# The tenfold way, annotated in nine problems

The margin notes below work through one statement, phrase by phrase.

> Split a family of Hamiltonians into blocks until no unitary symmetry is left. Each block has at most one time reversal $T$ and at most one particle-hole conjugation $C$, each squaring to $+1$ or $-1$. The chiral operator $S$ is fixed by them unless both are absent. This gives $3\times3+1=10$ Altland-Zirnbauer classes, 2 complex and 8 real.

**Conventions.** The Hilbert space is complex and of finite dimension. A *family* is a set of Hermitian matrices $H$ on it, for example the single-particle Hamiltonians of one sample under all impurity potentials. $K$ is complex conjugation in the basis in use. An antiunitary operator has the form $MK$ with $M$ unitary; it turns $i$ into $-i$, and its square is $MM^*$. Four kinds of operator are defined by relations that must hold for every member of the family:

| Symbol | Kind | Relation |
|---|---|---|
| $U$ | unitary | $UHU^{-1}=H$ |
| $T$ | antiunitary | $THT^{-1}=H$ |
| $C$ | antiunitary | $CHC^{-1}=-H$ |
| $S$ | unitary | $SHS^{-1}=-H$ |

An operator that satisfies a row carries that row's symbol, whatever its physical origin. The $\sigma_j$ and $\tau_j$ are Pauli matrices on separate factors of the space. Unit matrices and tensor product signs are omitted.

## 1. At "until no unitary symmetry is left"

**Problem.** Call a family *irreducible* if no proper nonzero subspace is mapped into itself by all members. Show that this holds if and only if every $U$ is a multiple of the unit matrix, and that every family splits into irreducible blocks. Why is a family needed?

**Solution.** Let some $U$ differ from a multiple of the unit matrix. It then has at least two eigenspaces. From $U\psi=u\psi$ follows $UH\psi=uH\psi$, so each member maps each eigenspace into itself, and the family is reducible.

Conversely, let a proper nonzero subspace with projector $P$ be invariant. Then $HP=PHP$, and the adjoint equation is $PH=PHP$. Hence $1-2P$ is a $U$, and it is no multiple of the unit matrix. The orthogonal complement is invariant too, so the space splits. Each split lowers the dimension, and the process ends in irreducible blocks. On each of them

$$U=e^{i\varphi}\quad\text{for every unitary symmetry.}\tag{1}$$

For a single Hamiltonian each eigenvector spans an invariant subspace, so its blocks are one-dimensional. Larger blocks arise when several noncommuting members must be split by the same projectors.

## 2. At "each block"

**Problem.** Let $H=h\otimes1$, where $h$ runs through all real symmetric matrices of a given size and the second factor is a spin $1/2$. Compare the time reversal $i\sigma_yK$ of the whole space with that of a block.

**Solution.** The matrix $i\sigma_y$ is real, so $(i\sigma_yK)^2=(i\sigma_y)^2=-1$. However, $\sigma_z$ is a $U$ and splits the space into spin up and spin down. Each part is irreducible: a matrix that commutes with all real diagonal matrices is diagonal, and commuting with the remaining symmetric matrices makes its entries equal.

The operator $i\sigma_yK$ exchanges the two blocks and is therefore an operator of neither. Within a block the Hamiltonian is the real matrix $h$, and $K$ is a $T$ with square $+1$. The whole space thus has time reversals of both signs, $i\sigma_yK$ and $K$. A class has to be assigned to a block, by the operators that act within it.

## 3. At "at most one" and "+1 or −1"

**Problem.** On an irreducible block, show that $T^2=\pm1$ and $C^2=\pm1$, that each of $T$, $C$, $S$ is unique up to a phase, and that $S$ carries no sign. Find what these operators imply for the spectrum.

**Solution.** The square $T^2$ is unitary and commutes with every member, so $T^2=e^{i\varphi}$ by (1). Evaluate $T^3$ in two ways:

$$T^2\,T=e^{i\varphi}T,\qquad T\,T^2=e^{-i\varphi}T.$$

The phase is therefore real, and $T^2=\pm1$. The same argument applies to $C$, because the two sign changes of $H$ cancel in $C^2$.

If $T_1$ and $T_2$ are two time reversals, $T_2T_1^{-1}$ is a $U$. Hence $T_2=e^{i\chi}T_1$, and

$$T_2^2=e^{i\chi}e^{-i\chi}T_1^2=T_1^2 .$$

So "at most one" means one up to a phase, and the sign belongs to the block. The same holds for $C$. Define the label $\epsilon_T=T^2$ if a $T$ exists and $\epsilon_T=0$ if none does, and likewise $\epsilon_C$. The zero marks absence; it is not the square of an operator.

Two chiral operators also differ by a phase, and $S^2=e^{i\varphi}$ by (1). Since $S$ is linear, $e^{-i\varphi/2}S$ squares to $+1$. A label for presence suffices: $s=1$ or $s=0$.

Both $C$ and $S$ send an eigenvector of energy $E$ to one of energy $-E$. Either makes the spectrum symmetric and forces $\operatorname{tr}H=0$. A $T$ preserves the energy. If $T^2=-1$, the antiunitary rule $\langle T\phi|T\psi\rangle=\langle\psi|\phi\rangle$ gives

$$\langle\psi|T\psi\rangle=\langle T^2\psi|T\psi\rangle=-\langle\psi|T\psi\rangle=0 .$$

Every level is then degenerate, which is Kramers' theorem.

## 4. At "3 × 3 + 1"

**Problem.** List the possible triples $(\epsilon_T,\epsilon_C,s)$. Show that the commutation of $T$ with $C$ supplies no further label.

**Solution.** Under multiplication, two antiunitary operators give a unitary one, and the signs acquired by $H$ multiply. Thus $TC$ is an $S$, $TS$ is a $C$, and $CS$ is a $T$. Any two of the three operators bring the third with them, so a block has none, one or all three:

| Operators present | Free signs | Number of classes |
|---|---|---|
| none | none | 1 |
| $S$ alone | none | 1 |
| $T$ alone | $\epsilon_T$ | 2 |
| $C$ alone | $\epsilon_C$ | 2 |
| $T$, $C$ and $S$ | $\epsilon_T,\epsilon_C$ | 4 |

The total is 10. Counted the other way, there are $3\times3$ pairs $(\epsilon_T,\epsilon_C)$. In eight of them $s$ is forced: $s=1$ if both entries are nonzero, and $s=0$ if one is zero and the other is not. The pair $(0,0)$ allows both values of $s$, which supplies the extra class. The eight classes with an antiunitary operator are called *real*, since a condition ties $H$ to $H^*$. The other two are called *complex*.

Both $TC$ and $CT$ are chiral operators, so $TC=e^{i\varphi}CT$. With $C'=e^{i\chi}C$ this becomes

$$TC'=e^{i(\varphi-2\chi)}\,C'T .$$

The choice $\chi=\varphi/2$ makes the two commute and leaves $\epsilon_C$ unchanged. The commutation phase is therefore a convention. In this convention $(TC)^2=\epsilon_T\epsilon_C$, so the chiral operator with square $+1$ is $TC$ for equal signs and $iTC$ for opposite signs.

## 5. At "10 classes"

**Problem.** The count so far is an upper bound. Construct an irreducible family for each class.

**Solution.** Take $m$ Pauli factors, a space of dimension $2^m$. For $j=1,\dots,m$, let $\gamma_{2j-1}$ have $\sigma_z$ on the first $j-1$ factors, $\sigma_x$ on factor $j$ and unit matrices on the rest. Let $\gamma_{2j}$ be the same with $\sigma_y$ in place of $\sigma_x$. Let $\gamma_{2m+1}$ have $\sigma_z$ on all factors; for $m=0$ it is the number 1. These matrices anticommute in pairs and square to 1. Those of odd index are real and those of even index imaginary. Consider

$$H=\sum_{j=1}^{d}x_j\gamma_j,\qquad d=2m\ \text{ or }\ d=2m+1,$$

with arbitrary real $x_j$. The product $\gamma_{2j-1}\gamma_{2j}$ is $i\sigma_z$ on factor $j$. Further products isolate $\sigma_x$ and $\sigma_y$ on each factor, so the products span all matrices. A $U$ commutes with all of them, and the family is irreducible.

Put $\Gamma=\gamma_2\gamma_4\cdots\gamma_{2m}$ and $\Theta=\Gamma K$, with $\Gamma=1$ for $m=0$. A real $\gamma_j$ anticommutes with all $m$ factors of $\Gamma$. An imaginary one anticommutes with $m-1$ of them and gains another sign from $K$. Moreover $\Gamma^*=(-1)^m\Gamma$, and reordering the factors gives $\Gamma^2=(-1)^{m(m-1)/2}$. Therefore

$$\Theta\gamma_j\Theta^{-1}=(-1)^m\gamma_j,\qquad\Theta^2=(-1)^{m(m+1)/2}.\tag{2}$$

So $\Theta$ is a $T$ for even $m$ and a $C$ for odd $m$.

For $d=2m+1$ the product of all the $\gamma_j$ is the number $i^m$. An $S$ would reverse each of an odd number of factors and change the sign of this number, which a linear operator cannot do. There is no $S$, and by Problem 4 no antiunitary operator of the other kind.

For $d=2m$ the unused matrix $\gamma_{2m+1}$ is an $S$. The second antiunitary operator is $\Theta'=\gamma_{2m+1}\Theta$, and (2) gives

$$\Theta'^2=(-1)^m\Theta^2=(-1)^{m(m-1)/2}.$$

The first eight values of $d$ yield the eight real classes, whose names the last column defines:

| $d$ | Dimension | $\epsilon_T$ | $\epsilon_C$ | $s$ | Class |
|---|---|---|---|---|---|
| 1 | 1 | $+1$ | 0 | 0 | AI |
| 2 | 2 | $+1$ | $-1$ | 1 | CI |
| 3 | 2 | 0 | $-1$ | 0 | C |
| 4 | 4 | $-1$ | $-1$ | 1 | CII |
| 5 | 4 | $-1$ | 0 | 0 | AII |
| 6 | 8 | $-1$ | $+1$ | 1 | DIII |
| 7 | 8 | 0 | $+1$ | 0 | D |
| 8 | 16 | $+1$ | $+1$ | 1 | BDI |

The signs depend on $m$ modulo 4, so the list repeats with period 8 in $d$.

For the complex classes, note that no antiunitary operator commutes with all three $\sigma_j$, because $\sigma_x\sigma_y\sigma_z=i$. The family of all Hermitian $2\times2$ matrices is irreducible and therefore has no $T$. It contains the unit matrix, whose nonzero trace excludes $C$ and $S$. This is class **A**, with labels $(0,0,0)$.

Finally, take the real combinations of $\tau_x$, $\tau_y$, $\tau_x\sigma_j$ and $\tau_y\sigma_j$. Their products span all $4\times4$ matrices, so the family is irreducible. The products include each $\sigma_j=\tau_x\cdot\tau_x\sigma_j$, so there is no $T$. Since $\tau_z$ is an $S$, there is no $C$ either. This is class **AIII**, with labels $(0,0,1)$. All ten classes occur.

## 6. At "particle-hole conjugation"

**Problem.** On each site of a lattice collect the electron operators in the column $\Psi=(c_\uparrow,c_\downarrow,c_\downarrow^\dagger,-c_\uparrow^\dagger)^{\mathsf T}$. Here $\sigma$ acts on spin, and $\tau$ distinguishes the upper from the lower pair. Show that a quadratic Hamiltonian $\tfrac12\Psi^\dagger H\Psi$ can be written with a Bogoliubov-de Gennes matrix $H$ that has a $C$.

**Solution.** The matrix $\Lambda=\tau_y\sigma_y$ is real and symmetric, with $\Lambda^2=1$. Comparing components gives $\Psi_a^\dagger=\sum_b\Lambda_{ab}\Psi_b$. Substitute this relation and its adjoint, then reorder with the anticommutator $\Psi_a\Psi_b^\dagger+\Psi_b^\dagger\Psi_a=\delta_{ab}$:

$$\Psi^\dagger H\Psi=\operatorname{tr}H-\Psi^\dagger\Lambda H^{\mathsf T}\Lambda\Psi .$$

For Hermitian $H$ the transpose equals $H^*$. The part of $H$ with $\Lambda H^*\Lambda=+H$ thus contributes a constant and can be dropped. The rest obeys $\Lambda H^*\Lambda=-H$, so

$$C=\tau_y\sigma_yK,\qquad C^2=+1 .\tag{3}$$

This operator follows from Fermi statistics and acts on the whole space. By Problem 2, it remains to be checked whether it acts within a block.

## 7. Applied: a Pb film in an in-plane field

**Problem.** Represent a superconducting Pb film with spin-orbit coupling by a model whose parameters are assumed; the results are the model's. Take a square lattice of $L_x\times L_y$ sites, both lengths at least 2, with open edges, in the plane $z=0$. A field $B$ points along $x$. Its vector potential $(0,-Bz,0)$ vanishes on the sheet, so the field enters through the Zeeman energy $b=g\mu_BB/2$, with $g$ the g-factor and $\mu_B$ the Bohr magneton. With $P_r=|r\rangle\langle r|$ the projector on site $r$, let

$$H=\sum_rP_r\,(V_r\tau_z+\Delta\tau_x+b\sigma_x)-t\sum_r\sum_{a=x,y}\big(|r+\hat a\rangle\langle r|\,\tau_zW_a+\text{h.c.}\big),$$

$$W_x=e^{i\theta\sigma_y},\qquad W_y=e^{-i\theta\sigma_x}.$$

Here $\Delta$ is a real singlet pairing energy and $t$ a real hopping energy. For plane waves on an infinite lattice of unit spacing, the hopping term is $\tau_z$ times

$$-2t\cos\theta\,(\cos k_x+\cos k_y)+2t\sin\theta\,(\sigma_x\sin k_y-\sigma_y\sin k_x),$$

so the angle $\theta$ sets a Rashba spin-orbit coupling. Keep $t$, $\Delta$, $b$ and $\sin2\theta$ fixed and nonzero. The family is generated by letting the site energies $V_r$, measured from the chemical potential, take all real values independently. Find its class.

**Solution.** The operator (3) reverses $\tau_z$, $\tau_x$ and $\sigma_x$. It preserves $i\sigma_j$ and hence $W_a$, so $CHC^{-1}=-H$. The operator $i\sigma_yK$ commutes with every term except $b\sigma_x$. The loss of this one operator does not settle the class: irreducibility and the absence of every other $T$ have to be proved.

*What a symmetry must commute with.* Let $\mathcal A$ be the set of real linear combinations of products of members. Every $U$ and every $T$ commutes with all of $\mathcal A$. The difference of two members that differ in one $V_r$ puts $P_r\tau_z$ into $\mathcal A$, and its square is $P_r$. From $P_rHP_r$ we then obtain $P_r(\Delta\tau_x+b\sigma_x)$. Multiplying this on both sides by $P_r\tau_z$ reverses the first term and keeps the second. Hence $P_r\tau_x$ and $P_r\sigma_x$ lie in $\mathcal A$ separately, as do the hopping blocks $P_{r+\hat a}HP_r$ and their adjoints.

*Three spin directions on one site.* Placing $P_rX$, with $X$ a spin matrix, between a hopping block and its adjoint gives $t^2P_{r+\hat a}W_aXW_a^\dagger$. Choose the site $r$ at the upper right corner of a plaquette. It has its own $\sigma_x$, a second one carried over from $r-\hat x$, and a third carried from $r-\hat x-\hat y$ first along $x$ and then along $y$:

$$X_0=\sigma_x,\qquad X_1=W_x\sigma_xW_x^\dagger=\sigma_x\cos2\theta+\sigma_z\sin2\theta,$$

$$X_2=W_yX_1W_y^\dagger=\sigma_x\cos2\theta-\sigma_y\sin^22\theta+\sigma_z\sin2\theta\cos2\theta .$$

All three, multiplied by $P_r$, lie in $\mathcal A$.

*The family is one block.* A $U$ commutes with every site projector and so acts site by site. On the chosen site it commutes with $\tau_z$, $\tau_x$, $\sigma_x$ and, through $X_1$, with $\sigma_z$. Their products span all $4\times4$ matrices, so $U$ is a number there. The hopping blocks are invertible, and commuting with them passes the same number to every other site. By Problem 1 the family is irreducible.

*There is no $T$.* If $T=MK$ commutes with $A$, then $MA^*M^\dagger=A$, and $\operatorname{tr}A$ is real. For unit vectors $\mathbf n_j$ with $X_j=\mathbf n_j\cdot\boldsymbol\sigma$, the spin trace of $X_0X_1X_2$ is $2i\,\mathbf n_0\cdot(\mathbf n_1\times\mathbf n_2)$. The trace over $\tau$ adds a factor 2, so

$$\operatorname{tr}\,(P_rX_0X_1X_2)=4i\sin^32\theta .\tag{4}$$

This element of $\mathcal A$ has a trace that is not real, which excludes a $T$ of either sign. An $S$ would combine with $C$ into a $T$ and is excluded too. The labels are $(0,+1,0)$: the film is in **class D**.

## 8. At the premises of the film

**Problem.** Change one premise at a time: (a) set $\theta=0$; (b) keep a single row of at least two sites along $x$; (c) admit just those potentials that are invariant under a half turn about the centre of the film.

**Solution.** (a) Now $\sigma_x$ is a $U$, with blocks

$$H_\pm=h\tau_z+\Delta\tau_x\pm b,$$

where the real symmetric matrix $h$ holds the site energies and the hopping. Each block is irreducible by the site-by-site argument with $\tau_z$ and $\tau_x$. The operator (3) reverses $\sigma_x$ and exchanges the blocks. Within a block, $K$ is a $T$ with square $+1$, while $\operatorname{tr}H_\pm=\pm2bL_xL_y\neq0$ excludes $C$ and $S$. The class is AI. If $b=0$ as well, $\tau_yK$ is a $C$ with square $-1$, and the class is CI.

(b) The matrices $X_0$ and $X_1$ are still available, so the family is still irreducible and keeps the operator (3). Since $W_x$ is real and $W_y$ no longer occurs, $H$ is real. Thus $K$ is a $T$ with square $+1$ despite the field, and the class is BDI.

(c) The operator $\sigma_xK$ preserves the on-site terms and turns each $W_a$ into $W_a^\dagger$. The half turn $R$ of the site positions reverses each hop and preserves these potentials. Hence $R\sigma_xK$ is a $T$ with square $+1$.

Each change restores a time reversal. The exclusion of $T$ in Problem 7 thus rests on the spin-orbit coupling, the second dimension and the unrestricted potential, in addition to the field.

## 9. The film in numbers

**Problem.** Take the model film with $2\times2$ sites and the assumed values $t$ = 5 meV, $\Delta$ = 1 meV, $\theta$ = 0.3 and $g$ = 2. Assume site energies of 2, −1, 0.5 and 4 meV at $(0,0)$, $(1,0)$, $(0,1)$ and $(1,1)$. Find the lowest positive levels at zero field and at $B$ = 5 T, and relate them to the class.

**Solution.** Diagonalise the $16\times16$ matrix of Problem 7. At zero field $i\sigma_yK$ is a $T$ with square $-1$, and the lowest positive level is a Kramers doublet at 1.04 meV.

In the field, $b$ = 0.289 meV, and the doublet splits into levels at 0.773 meV and 1.31 meV. Their partners lie at −0.773 meV and −1.31 meV, as $C$ requires.

The field $B$ is varied in the plot of these four levels, with $t$ = 5 meV, $\Delta$ = 1 meV, $\theta$ = 0.3, $g$ = 2 and the site energies held fixed. The Kramers doublets at $\pm$1.04 meV split as soon as the field removes the time reversal $i\sigma_yK$. The operator $C$ survives, so the spectrum stays symmetric about $E=0$ at every field.

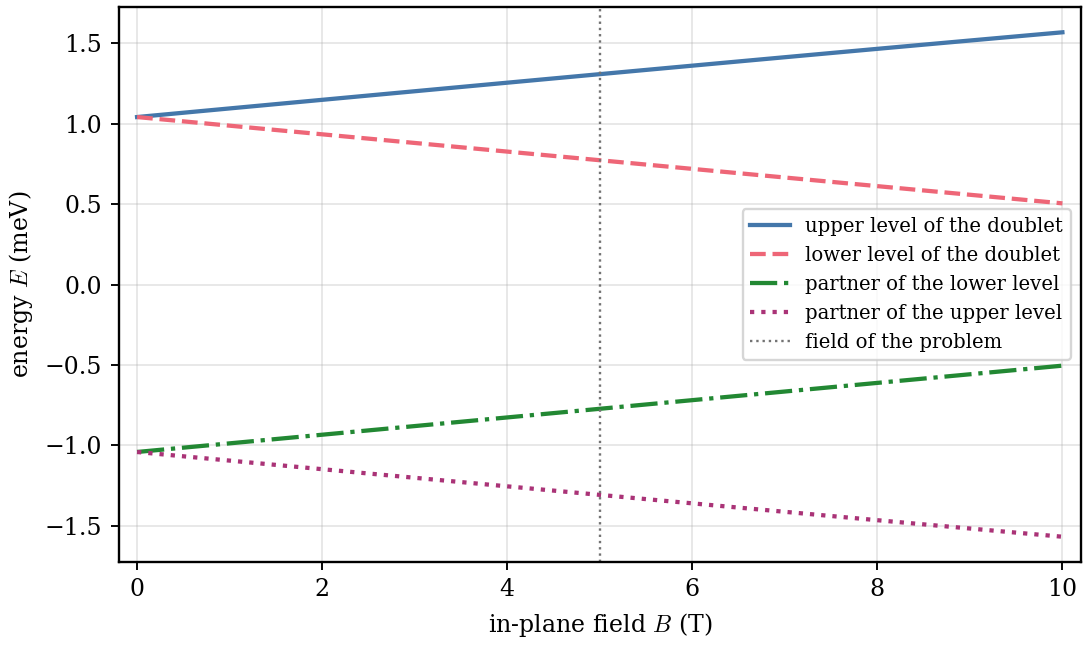

By Problem 3, the nondegenerate levels exclude a $T$ with square $-1$. A $T$ with square $+1$ is excluded by the trace (4), whose imaginary part is 0.720. The model Pb film with spin-orbit coupling, an in-plane field and an arbitrary potential is one irreducible block with $C^2=+1$ and neither $T$ nor $S$, which is class D.